# Worked example: field, strain and the spin splitting of holes

**Problem.** An electric field $F$ presses holes against a hard wall in a germanium layer. The lowest level is a heavy-hole pair with envelope $h$. At small in-plane wave number $k$ along [100], this pair splits by $2\alpha_3k^3$. The splitting arises through the light-hole levels $l_n$:

$$\alpha_3\propto\left|\sum_n\frac{A_n}{\Delta_n+D}\right|,\qquad A_n=\langle h|l_n\rangle\langle h|l_n'\rangle .$$

Here $\Delta_n$ is the heavy-light gap made by the field, $D$ is a fixed extra gap that stands for strain, and the prime means $d/dz$, with $z$ the depth. The overlaps $\langle h|l_n\rangle$ do not depend on $F$. At 0.02 MV/cm, $\Delta_1=13.5$ meV.

The data sheet comes from a four-band model with rough germanium parameters and a uniform field. The black points in panel (a) are for a fixed density of $10^{11}$ cm$^{-2}$, taken at its Fermi wave number $k_F$.

1. Without strain, how does the splitting depend on $F$?
2. Keep only $l_1$. At what $D$ should $\alpha_3$ be the same at 0.02 and 0.08 MV/cm?
3. Use panel (b) to decide whether one light level is enough.

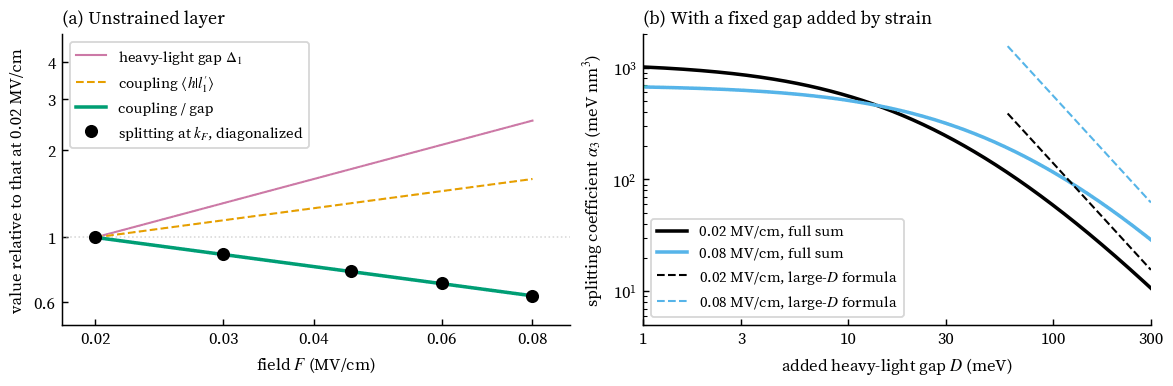

**Solution**

**1. Two slopes make a third.** Both axes of panel (a) are logarithmic, so a straight line is a power law and its slope is the exponent. Over a fourfold increase in field, the pink line climbs to about 2.5 and the dashed orange line to about 1.6:

$$\frac{\ln2.5}{\ln4}\approx0.66,\qquad \frac{\ln1.6}{\ln4}\approx0.34 .$$

These are the powers $F^{2/3}$ for the gap and $F^{1/3}$ for the coupling. A stronger field squeezes the envelopes and steepens them, but it pushes the light level away faster. The quotient goes as $F^{-1/3}$, the teal line.

The black points test this independently, since they come from diagonalizing the full model at $k_F$. They follow the teal line down, so over this range more field means less splitting.

**2. Add a gap that ignores the field.** Let $r=4^{1/3}=1.59$. Between the two fields the coupling grows by $r$ and $\Delta_1$ by $r^2$. With $l_1$ alone, equal coefficients require

$$\frac{1}{\Delta_1+D}=\frac{r}{r^2\Delta_1+D}
\quad\Rightarrow\quad D=r\Delta_1\approx21\text{ meV},$$

with $\Delta_1$ taken at the low field. This is the geometric mean of the two field-made gaps. Below this $D$ the weaker field should give the larger coefficient; above it, the stronger field should.

Now find where the solid curves cross in panel (b). The order does reverse, as predicted, but the crossing lies clearly to the left of 21 meV. Strain turns the trend around sooner than one light level allows.

**3. Look at the right edge.** With $l_1$ alone, the high-field coefficient could never exceed the low-field one by more than $r=1.59$, however large $D$ became. At $D=300$ meV the solid curves read about 29 and 11 meV nm³, a ratio of about 2.6. One level is not enough.

The missing piece is cancellation. The light levels form a complete set, and $h$ vanishes at the wall and far away, so

$$\sum_nA_n=-\int_0^\infty hh'\,dz=0 .$$

The higher levels together oppose the first. When $D$ is small, the first level wins because its gap is smallest. When $D$ is large, all denominators become nearly equal and the contributions almost cancel. At a given $D$ this happens more completely at the weaker field, whose own gaps are smaller. The black curve therefore loses more, which moves the crossing to the left.

What survives at large $D$ comes from the differences between the gaps:

$$\alpha_3\propto\frac{\left|\sum_nA_n\Delta_n\right|}{D^2}\propto\frac{F^{1/3}F^{2/3}}{D^2}=\frac{F}{D^2}.$$

This is why the dashed lines stand a factor of 4 apart, the ratio of the fields. The solid curves are still on their way there: even at the right edge, each lies visibly below its dashed line.

**Why panel (a) gave no warning.** Without $D$, every $\Delta_n$ grows as $F^{2/3}$ and every $A_n$ as $F^{1/3}$. The higher levels then remove the same fraction of the splitting at every field, and a plot of relative values divides that fraction out. A fixed gap breaks the common scaling, and the cancellation starts to depend on the field.